# Pseudo-chemical potential and solvation free energy

## 1. Premises and conventions

Solvent = species 1, solute = species 2. Number densities are $\rho_i=N_i/V$, and $\beta=1/(kT)$ with $k$ the Boltzmann constant. All energies are per molecule.

1. Translation and rotation of the solute are classical. Its position $\mathbf R$ is its centre of mass, so the translational kinetic energy separates from the rest.
2. The solute is rigid as far as its surroundings are concerned. Its internal partition function $q_2$ (vibration, electronic and spin states, rotational kinetic part, symmetry number) depends on $T$ alone and is the same in every phase.
3. Each phase is a homogeneous fluid in the thermodynamic limit, with periodic boundaries. Its free energy is extensive.
4. Liquid and gas are in equilibrium at one temperature, and the solute can pass between them.
5. The gas is an ideal mixture: a solute molecule there has no interaction energy with the other molecules.

The solute concentration in the liquid is not restricted until Section 7.

Orientations $\omega$ are normalised, $\int d\omega=1$. $X$ stands for all configurational coordinates of the $N_1+N_2$ molecules already present, with solvent conformations included in the measure $dX$. $U(X)$ is their potential energy.

## 2. Partition function

The momentum integral for one Cartesian component of the solute's centre of mass is

$$\frac1h\int_{-\infty}^{\infty}dp\,e^{-\beta p^2/2m_2}=\frac{\sqrt{2\pi m_2kT}}{h}=\frac1{\Lambda_2},\qquad \Lambda_2=\frac{h}{\sqrt{2\pi m_2kT}} .$$

Three components give $\Lambda_2^{-3}$ per solute molecule. Collect all factors of the solvent that do not depend on $X$ in $c_1(N_1,T)$. Then

$$Q(N_2)=c_1\,\frac{q_2^{N_2}}{N_2!\,\Lambda_2^{3N_2}}\,Z(N_2),\qquad Z(N_2)=\int dX\,e^{-\beta U(X)},$$

at fixed $N_1,V,T$. The Helmholtz energy is $A=-kT\ln Q$.

## 3. Adding a solute at a fixed position

Put one more solute molecule at the fixed point $\mathbf R_0$. It may rotate, but it has no translational momentum integral and no position integral. Being held at a labelled point, it is distinguishable from the other $N_2$ solutes, so the factorial stays $N_2!$.

Let $B(X,\mathbf R_0,\omega)$ be its interaction energy with all molecules present, solvent and solute alike. The partition function with the fixed molecule is

$$Q^*=c_1\,\frac{q_2^{N_2+1}}{N_2!\,\Lambda_2^{3N_2}}\int d\omega\int dX\,e^{-\beta U-\beta B}.$$

Divide by $Q(N_2)$:

$$\frac{Q^*}{Q(N_2)}=q_2\,w,\qquad w=\frac{\int d\omega\int dX\,e^{-\beta U}e^{-\beta B}}{\int dX\,e^{-\beta U}}=\left\langle e^{-\beta B}\right\rangle_0 .$$

The subscript 0 denotes an average over configurations of the system *without* the added molecule, and over uniformly distributed $\omega$.

The **pseudo-chemical potential** is the free energy of this addition:

$$\mu_2^*=-kT\ln\frac{Q^*}{Q(N_2)}=-kT\ln q_2-kT\ln w. \tag{1}$$

**Constant pressure.** At fixed $p$ the partition function is proportional to $\int dV\,e^{-\beta pV}Q(N_2,V)$. The same division gives

$$\frac{\int dV\,e^{-\beta pV}Q(N_2,V)\,q_2w(V)}{\int dV\,e^{-\beta pV}Q(N_2,V)}=q_2\,\overline{w(V)} .$$

In the thermodynamic limit $w$ depends on $V$ through the densities, and the distribution of the densities contracts to its mean. Take as part of premise 3 that the average of $w$ converges to its value at that mean. Then $\overline{w(V)}\to w$, and (1) is also the Gibbs energy of the addition at fixed $T,p$. This justifies the letter $G$ below.

## 4. Releasing the solute

Now let the added molecule move. Three factors change.

- **Momentum:** the integral of Section 2 supplies $\Lambda_2^{-3}$.
- **Position:** by translational invariance the integral over $X$ and $\omega$ is the same for every $\mathbf R$. The integral over $\mathbf R$ therefore supplies $V$.
- **Labelling:** the molecule is now one of $N_2+1$ identical ones, so $N_2!$ becomes $(N_2+1)!$, a factor $1/(N_2+1)$.

Hence

$$Q(N_2+1)=Q^*\,\frac{V}{(N_2+1)\Lambda_2^3}. \tag{2}$$

Because $A$ is extensive, its second derivative with respect to $N_2$ is of order $1/V$. The difference for one molecule thus tends to the derivative:

$$\mu_2=\left(\frac{\partial A}{\partial N_2}\right)_{N_1,V,T}=-kT\ln\frac{Q(N_2+1)}{Q(N_2)} .$$

Insert (2), use (1), and replace $(N_2+1)/V$ by its limit $\rho_2$:

$$\boxed{\;\mu_2=\mu_2^*+kT\ln(\rho_2\Lambda_2^3)\;} \tag{3}$$

The last term is the liberation free energy. No step assumed small $\rho_2$. At finite concentration $\mu_2^*$ itself depends on $\rho_2$, since $B$ contains solute–solute interactions and the average is taken in the actual mixture.

## 5. Solvation free energy

Solvation is the transfer of one solute molecule from a fixed position in an ideal gas to a fixed position in the liquid, at constant $T$ and $p$ in each phase. In the ideal gas $B=0$, so $w=1$ and $\mu_2^{*,g}=-kT\ln q_2$. Subtract this from (1) for the liquid:

$$\Delta G^*=\mu_2^{*,l}-\mu_2^{*,g}=-kT\ln\left\langle e^{-\beta B}\right\rangle_0 . \tag{4}$$

The internal partition function has cancelled, and $\Lambda_2$ never entered. $\Delta G^*$ measures the coupling of the solute to its surroundings.

**Bounds.** Let $B$ be finite with finite averages. The exponential is convex, so $w\ge e^{-\beta\langle B\rangle_0}$, hence $\Delta G^*\le\langle B\rangle_0$.

With the solute present, averages are $\langle f\rangle_1=\langle f e^{-\beta B}\rangle_0/w$. For $f=e^{\beta B}$ this gives $\langle e^{\beta B}\rangle_1=1/w$. Convexity gives $1/w\ge e^{\beta\langle B\rangle_1}$. Together,

$$\langle B\rangle_1\le\Delta G^*\le\langle B\rangle_0 .$$

**Gaussian example.** Let $\beta B$ be normally distributed in the uncoupled system, with mean $m$ and variance $s^2$. Completing the square in the exponent gives $w=e^{-m+s^2/2}$, so $\beta\Delta G^*=m-s^2/2$. The coupled distribution is again normal, with mean $m-s^2$. The result lies midway between the two bounds.

## 6. Equilibrium between liquid and gas

Equality of the solute's chemical potentials, with (3) in both phases, reads

$$\mu_2^{*,l}+kT\ln(\rho_2^l\Lambda_2^3)=\mu_2^{*,g}+kT\ln(\rho_2^g\Lambda_2^3).$$

The temperature is common, so $\Lambda_2$ cancels. Rearranged,

$$\boxed{\;\Delta G^*=kT\ln\left(\frac{\rho_2^g}{\rho_2^l}\right)_{\rm eq}\;} \tag{5}$$

This holds at any solute concentration in the liquid, given the ideal gas of premise 5. Define the Ostwald coefficient at the same equilibrium state by $L=(\rho_2^l/\rho_2^g)_{\rm eq}$. Then

$$\Delta G^*=-kT\ln L,\qquad L=\left\langle e^{-\beta B}\right\rangle_0. \tag{6}$$

A positive $\Delta G^*$ means that the solute is less dense in the liquid than in the gas.

**Check by counting.** Let $M$ solutes that influence one another neither directly nor through the solvent be shared between a liquid volume $V_l$ and a gas volume $V_g$. Each one in the liquid carries the weight $V_lw$, each one in the gas the weight $V_g$. Factors $q_2/\Lambda_2^3$ are common. The probability of $n$ solutes in the liquid is

$$P(n)\propto\binom Mn (V_lw)^nV_g^{M-n}.$$

This is a binomial distribution with mean $\langle n\rangle=MV_lw/(V_lw+V_g)$. Therefore

$$\frac{\langle n\rangle/V_l}{\langle M-n\rangle/V_g}=w,$$

in agreement with (6).

**Check at high concentration.** Take $N$ hard rods of length $\sigma$ on a ring of length $\ell$, with $\eta=N\sigma/\ell<1$. Here the solute is the whole fluid. Place one rod anywhere (factor $\ell$). The other $N-1$ share the free length $\ell-N\sigma$, so $Z_N=\ell(\ell-N\sigma)^{N-1}$. The insertion average is

$$w=\frac{Z_{N+1}}{\ell Z_N}=\frac{[\ell-(N+1)\sigma]^N}{\ell(\ell-N\sigma)^{N-1}}=(1-\eta)\left[1-\frac{\eta}{N(1-\eta)}\right]^N\to(1-\eta)\,e^{-\eta/(1-\eta)} .$$

The same $w$ follows at constant compressive force $f$. A gap $g$ between neighbours then has probability density $\varphi e^{-\varphi g}$ with $\varphi=\beta f$. The mean gap is $1/\varphi$, so the density is $\rho=1/(\sigma+1/\varphi)$ and $\varphi\sigma=\eta/(1-\eta)$. A new rod fits into a gap $g>\sigma$ over a length $g-\sigma$. Thus

$$w=\rho\int_\sigma^\infty(g-\sigma)\,\varphi e^{-\varphi g}\,dg=\frac{\rho}{\varphi}\,e^{-\varphi\sigma}=(1-\eta)e^{-\eta/(1-\eta)} .$$

In one dimension $\Lambda^3$ becomes $\Lambda$, and (3) with $q=1$ gives

$$\beta\mu=\ln(\rho\Lambda)-\ln(1-\eta)+\frac{\eta}{1-\eta}.$$

Differentiating the leading free energy $\beta A=N\ln[N\Lambda/(\ell-N\sigma)]-N$ with respect to $N$ gives the same expression. The split into $\mu^*$ and a liberation term is thus confirmed for all $\eta<1$, while $\mu^*$ depends on $\eta$.

The coupling part $\beta\mu^*$ climbs ever more steeply as the rods fill the ring, while the liberation term flattens. Both are plotted against $\eta$ together with their sum, for $q=1$ and with the constant $\ln(\Lambda/\sigma)$ subtracted from the liberation term and from $\beta\mu$. At small $\eta$ the sum follows the liberation term, and at large $\eta$ it approaches the coupling part.

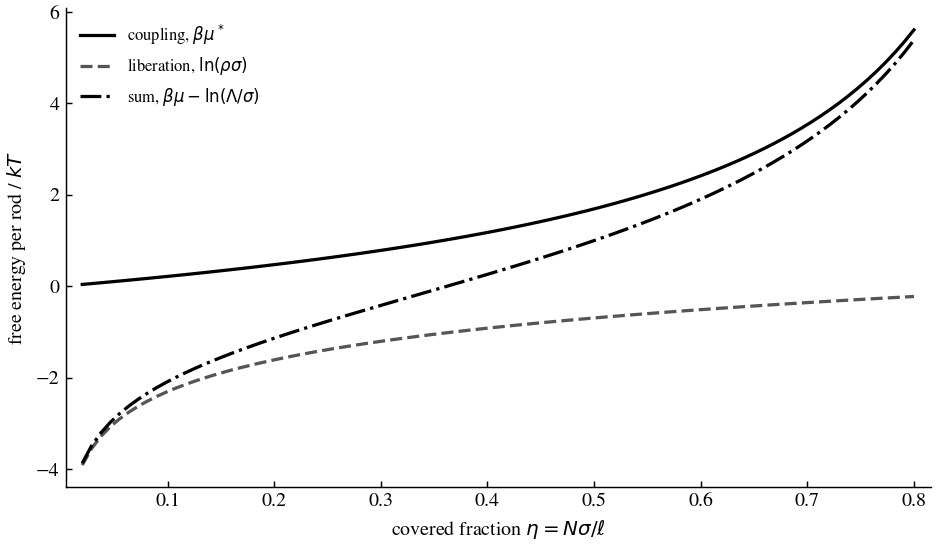

## 7. Henry's constant

The partial pressure in the ideal gas is $p_2=\rho_2^gkT$. The mole fraction in the liquid is $x_2=\rho_2^l/(\rho_1^l+\rho_2^l)$. Substitute both in (5):

$$\Delta G^*=kT\ln\frac{p_2}{x_2\,(\rho_1^l+\rho_2^l)\,kT}. \tag{7}$$

This still holds at any concentration. Now let $x_2\to0$ along the coexistence line at fixed $T$. Define

$$K_H=\lim_{x_2\to0}\frac{p_2}{x_2},$$

which is a pressure. In the same limit $\rho_1^l+\rho_2^l\to\rho_1$, the number density of the pure liquid solvent. Hence

$$\boxed{\;\Delta G^{*}=kT\ln\frac{K_H}{\rho_1kT}\qquad(x_2\to0)\;} \tag{8}$$

**Another standard state.** Compare the gas at a standard pressure $p^\circ$ with the liquid extrapolated from infinite dilution to $x_2=1$. Subtract $kT\ln x_2$ from $\mu_2^l$ and $kT\ln(p_2/p^\circ)$ from $\mu_2^g$. Since $\mu_2^l=\mu_2^g$,

$$\Delta G_x^\circ=\lim_{x_2\to0}kT\ln\frac{p_2}{x_2p^\circ}=kT\ln\frac{K_H}{p^\circ},\qquad \Delta G_x^\circ-\Delta G^*=kT\ln\frac{\rho_1kT}{p^\circ}. \tag{9}$$

The difference contains no solute property. It comes from the change of density between the two standard states, which $\Delta G^*$ excludes by holding the solute fixed.

## 8. Illustration: oxygen in ethanol

A model rinse bath of liquid ethanol takes up the process gas oxygen at $T$ = 298.15 K. The oxygen partial pressure is $p_2$ = 2 × 10⁴ Pa. Molecular masses are 32 amu for oxygen and 46 amu for ethanol. Two parameters are assumed: a liquid mass density of 790 kg/m³ and a Henry constant $K_H$ = 1.7 × 10⁸ Pa. The results are those of this model.

**Solvent density.** Dividing the mass density by the molecular mass gives $\rho_1$ = 1.03 × 10²² cm⁻³. Then $\rho_1kT$ = 4.26 × 10⁷ Pa.

**Solvation free energy.** Equation (8) gives

- $K_H/(\rho_1kT)$ = 3.99,
- $\Delta G^*$ = 35.6 meV per molecule, or 3.43 kJ/mol,
- $L=e^{-\beta\Delta G^*}$ = 0.250.

$\Delta G^*$ is positive and $L<1$: the model's oxygen is less dense in the liquid than in the gas.

**Densities.** Take $\Delta G^*$ at the stated partial pressure equal to its infinite-dilution value. The gas has $\rho_2^g=p_2/(kT)$ = 4.86 × 10¹⁸ cm⁻³, and the liquid has $\rho_2^l=L\rho_2^g$ = 1.22 × 10¹⁸ cm⁻³. The ratio $\rho_2^l/\rho_1$ is 1.18 × 10⁻⁴.

**Balance of chemical potentials.** With $\Lambda_2$ = 0.0179 nm, and energies counted from $-kT\ln q_2$:

- gas: coupling 0, liberation -447.1 meV;
- liquid: coupling 35.6 meV, liberation -482.6 meV, sum -447.1 meV.

The two totals agree, as equilibrium requires.

**Standard states.** For $p^\circ$ = 10⁵ Pa, (9) gives $\Delta G_x^\circ$ = 191.1 meV. Of this, 155.5 meV is the density term $kT\ln(\rho_1kT/p^\circ)$, and the remaining 35.6 meV is the solvation free energy $\Delta G^*$.